# Renner–Teller and spin–orbit splitting in a model of NCO, X $^2\Pi$

## Problem

A linear triatomic radical with the bending and electronic structure of an NCO-type $^2\Pi$ state is described by three assumed model parameters:

- bending wavenumber $\omega$ = 500 cm$^{-1}$
- Renner parameter $\varepsilon$ = −0.15
- spin–orbit constant $A$ = −100 cm$^{-1}$

All results below belong to this model.

1. Find the spin–orbit splitting of the levels $K=v_2+1$ for $v_2=0,1,2$.
2. Find the separation of the $\mu$ and $\kappa$ levels for $(v_2,K)=(1,0)$ and $(2,1)$.
3. Find the mean electronic angular momentum left in these $\mu$ and $\kappa$ levels.
4. Check the results against a matrix diagonalization.

## Conventions and premises

- Energies are divided by $hc$ and given in cm$^{-1}$. Angular momenta are in units of $\hbar$.
- Axial projections: $\Lambda=\pm1$ (electronic orbital), $l$ (bending), $\Sigma=\pm\tfrac12$ (spin). $K=l+\Lambda$ and $P=K+\Sigma$. Take $K\ge0$; reversing all projections gives the degenerate partners.
- $\mu$ names the lower and $\kappa$ the upper level of a pair.
- Included: one $\Pi$ state, a harmonic bend, quadratic Renner–Teller coupling, and $A L_zS_z$. Omitted: stretching and end-over-end rotation.

## Solution

### Hamiltonian

Let $q$ be the dimensionless bending amplitude and $\phi$ its azimuth. The two bent-molecule potentials are

$$V_\pm=\tfrac12\omega q^2(1\pm\varepsilon).$$

Their electronic functions are $\cos(\theta-\phi)$ and $\sin(\theta-\phi)$, up to normalization. With $|\Lambda\rangle\propto e^{i\Lambda\theta}$,

$$|c\rangle=\frac{e^{-i\phi}|{+}\rangle+e^{i\phi}|{-}\rangle}{\sqrt2},\qquad |s\rangle=\frac{e^{-i\phi}|{+}\rangle-e^{i\phi}|{-}\rangle}{i\sqrt2}.$$

Hence

$$|c\rangle\langle c|-|s\rangle\langle s|=e^{2i\phi}|{-}\rangle\langle{+}|+e^{-2i\phi}|{+}\rangle\langle{-}|.$$

With $q_\pm=qe^{\pm i\phi}$ the Hamiltonian is

$$H=\omega(\hat v_2+1)+A\Lambda\Sigma+\frac{\varepsilon\omega}{2}\left(q_+^2|{-}\rangle\langle{+}|+q_-^2|{+}\rangle\langle{-}|\right).$$

The coupling changes $\Lambda$ by $\mp2$ and $l$ by $\pm2$. So $K$ and $\Sigma$ are conserved. Each block contains

- $\Lambda=+1$, $l=K-1$, with spin–orbit energy $+A\Sigma$;
- $\Lambda=-1$, $l=K+1$, with spin–orbit energy $-A\Sigma$.

### Matrix elements

Use circular quanta $n_\pm=(v_2\pm l)/2$. Then $q_+=a_+^\dagger+a_-$ and

$$q_+^2=(a_+^\dagger)^2+2a_+^\dagger a_-+a_-^2.$$

The three terms change $v_2$ by $+2$, $0$, $-2$. Acting on $|v_2,l\rangle$ they give

$$\sqrt{(n_++1)(n_++2)},\qquad 2\sqrt{(n_++1)n_-},\qquad \sqrt{n_-(n_--1)}.$$

For $l=K-1$ the middle element is

$$\langle v_2,K+1|q_+^2|v_2,K-1\rangle=\sqrt{(v_2+1)^2-K^2}.$$

### Pairs: $K<v_2+1$

Both values of $\Lambda$ occur at the same $v_2$. Treat $A$ and $\varepsilon\omega$ as small quantities of the same order compared with $\omega$. To first order, the block for $\Sigma=+\tfrac12$ is

$$\omega(v_2+1)+\begin{pmatrix}A/2&W\\W&-A/2\end{pmatrix},\qquad W=\frac{\varepsilon\omega}{2}\sqrt{(v_2+1)^2-K^2}.$$

Its eigenvalues are $\omega(v_2+1)\pm r$, with

$$\boxed{2r=\sqrt{A^2+\varepsilon^2\omega^2\left[(v_2+1)^2-K^2\right]}}$$

For $\Sigma=-\tfrac12$ the diagonal signs reverse and $r$ is unchanged.

### Unique levels: $K=v_2+1$

Here $\Lambda=-1$ would need $l=K+1>v_2$, which is impossible. One state remains per $\Sigma$: $\Lambda=+1$, $l=v_2$, $n_+=v_2$, $n_-=0$.

The coupling reaches one state, at $v_2+2$ with $\Lambda=-1$. Its matrix element is $\tfrac12\varepsilon\omega\sqrt{K(K+1)}$. The energy gap is $2\omega-2A\Sigma$. Second-order perturbation theory gives

$$\Delta E_\Sigma=-\frac{\varepsilon^2\omega^2K(K+1)}{4(2\omega-2A\Sigma)}
\approx-\frac{\varepsilon^2\omega K(K+1)}{8}\left(1+\frac{A\Sigma}{\omega}\right),$$

where the last step is first order in $A/\omega$. Collect the terms proportional to $\Sigma$:

$$E_\Sigma=\omega(v_2+1)-\frac{\varepsilon^2\omega K(K+1)}8+A_{\rm eff}\Sigma,$$

$$\boxed{A_{\rm eff}=A\left[1-\frac{\varepsilon^2K(K+1)}8\right]}$$

Thus $A_{\rm eff}=E_{+1/2}-E_{-1/2}$. With $A<0$ and a positive bracket, the component $P=K+\tfrac12$ lies lower.

Keeping the full gap multiplies the reduction $A-A_{\rm eff}$ by $1/(1-A^2/4\omega^2)$, which is 1.010 here.

### 1. Unique-level splittings

For $v_2=1$, $K=2$:

$A_{\rm eff}$ = (−100 cm$^{-1}$) × (1 − 0.0169) = −98.31 cm$^{-1}$.

| $v_2$ | $K$ | $A_{\rm eff}$ / cm$^{-1}$ |
|---|---|---|
| 0 | 1 | −99.44 |
| 1 | 2 | −98.31 |
| 2 | 3 | −96.62 |

### 2. Separations of $\mu$ and $\kappa$

The coupling scale is $|\varepsilon|\omega$ = 75 cm$^{-1}$.

For $(v_2,K)=(1,0)$ the bracket is 4:

$2r=\sqrt{A^2+4\varepsilon^2\omega^2}$ = 180.3 cm$^{-1}$, or 22.4 meV after multiplication by $hc$.

For $(v_2,K)=(2,1)$ the bracket is 8:

$2r=\sqrt{A^2+8\varepsilon^2\omega^2}$ = 234.5 cm$^{-1}$, or 29.1 meV.

The leading-order separation $2r$ of the $\mu$ and $\kappa$ levels is plotted against the Renner parameter $\varepsilon$ for both pairs, with $\omega$ = 500 cm$^{-1}$ held fixed and with $A$ = −100 cm$^{-1}$ or $A=0$. At $\varepsilon=0$ the spin–orbit coupling alone splits both pairs by $|A|$. As $|\varepsilon|$ grows, each separation approaches its straight $A=0$ line, and the pair $(2,1)$, with the stronger coupling, does so sooner.

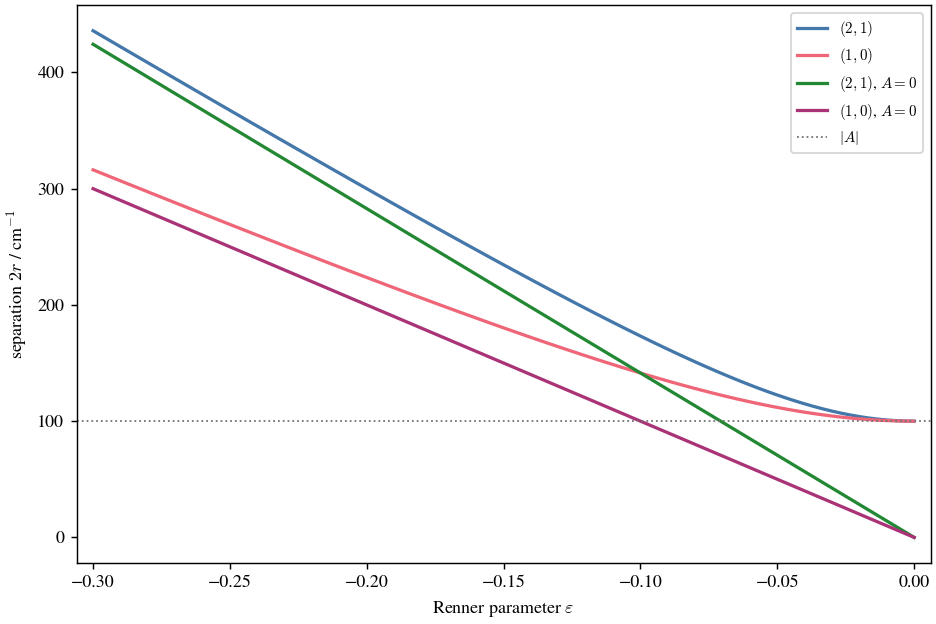

### 3. Remaining electronic angular momentum

Let $M$ be the $2\times2$ matrix above without $\omega(v_2+1)$. Since $M^2=r^2$, the projector on the lower state is

$$\mathcal P_\mu=\frac12\left(1-\frac{M}{r}\right).$$

For $\Sigma=+\tfrac12$, the weight of $\Lambda=+1$ in $\mu$ is therefore $\tfrac12[1-A/(2r)]$. It follows that

$$\langle\Lambda\rangle_\mu=-\frac{A}{2r},\qquad \langle\Lambda\rangle_\kappa=+\frac{A}{2r}.$$

| $(v_2,K)$ | weight of $\Lambda=+1$ in $\mu$ | $\langle\Lambda\rangle_\mu$ | $\langle\Lambda\rangle_\kappa$ |
|---|---|---|---|
| (1,0) | 0.777 | 0.555 | −0.555 |
| (2,1) | 0.713 | 0.426 | −0.426 |

For $\Sigma=-\tfrac12$ the signs of $\langle\Lambda\rangle$ reverse. Renner–Teller mixing thus reduces $|\langle\Lambda\rangle|$ from 1 to $|A|/(2r)$.

### Next term for the pairs

Second-order coupling to $v_2\pm2$ returns to the same $\Lambda$, so it adds diagonal elements. To order $\varepsilon^2\omega$, the gaps are $\pm2\omega$. For $\Lambda=+1$,

$$\delta_+=\frac{\varepsilon^2\omega}{32}\left[-(v_2+K+1)(v_2+K+3)+(v_2-K+1)(v_2-K-1)\right]$$

$$\phantom{\delta_+}=-\frac{\varepsilon^2\omega}{8}(v_2+1)(1+K).$$

For $\Lambda=-1$ replace $K$ by $-K$. The common part shifts both levels. The difference enters the separation:

$$2r_\Sigma=\sqrt{\left(A-\frac{\Sigma\varepsilon^2\omega(v_2+1)K}{2}\right)^2+\varepsilon^2\omega^2\left[(v_2+1)^2-K^2\right]}.$$

At $K=0$ this term vanishes. For $(2,1)$ it splits the single leading-order value into

- $\Sigma=+\tfrac12$: 238.2 cm$^{-1}$
- $\Sigma=-\tfrac12$: 231.0 cm$^{-1}$

### 4. Diagonalization check

Build $H$ from all three elements of $q_+^2$, with ten oscillator functions for each $\Lambda$ at fixed $K$ and $\Sigma$. The eigenvalue differences are:

| quantity | formula / cm$^{-1}$ | diagonalization / cm$^{-1}$ |
|---|---|---|
| $A_{\rm eff}$, $K=1$ | −99.44 | −99.42 |
| $A_{\rm eff}$, $K=2$ | −98.31 | −98.28 |
| $A_{\rm eff}$, $K=3$ | −96.62 | −96.60 |
| $2r$, $(1,0)$ | 180.3 | 180.3 |
| $2r_{+1/2}$, $(2,1)$ | 238.2 | 238.0 |
| $2r_{-1/2}$, $(2,1)$ | 231.0 | 230.5 |

Each pair of entries agrees within one per cent.

## Answers

- Unique levels, $K=1,2,3$: $A_{\rm eff}$ = −99.44, −98.31 and −96.62 cm$^{-1}$.
- Leading-order $\mu$–$\kappa$ separations: 180.3 cm$^{-1}$ for $(1,0)$ and 234.5 cm$^{-1}$ for $(2,1)$.
- Remaining $|\langle\Lambda\rangle|$: 0.555 for $(1,0)$ and 0.426 for $(2,1)$.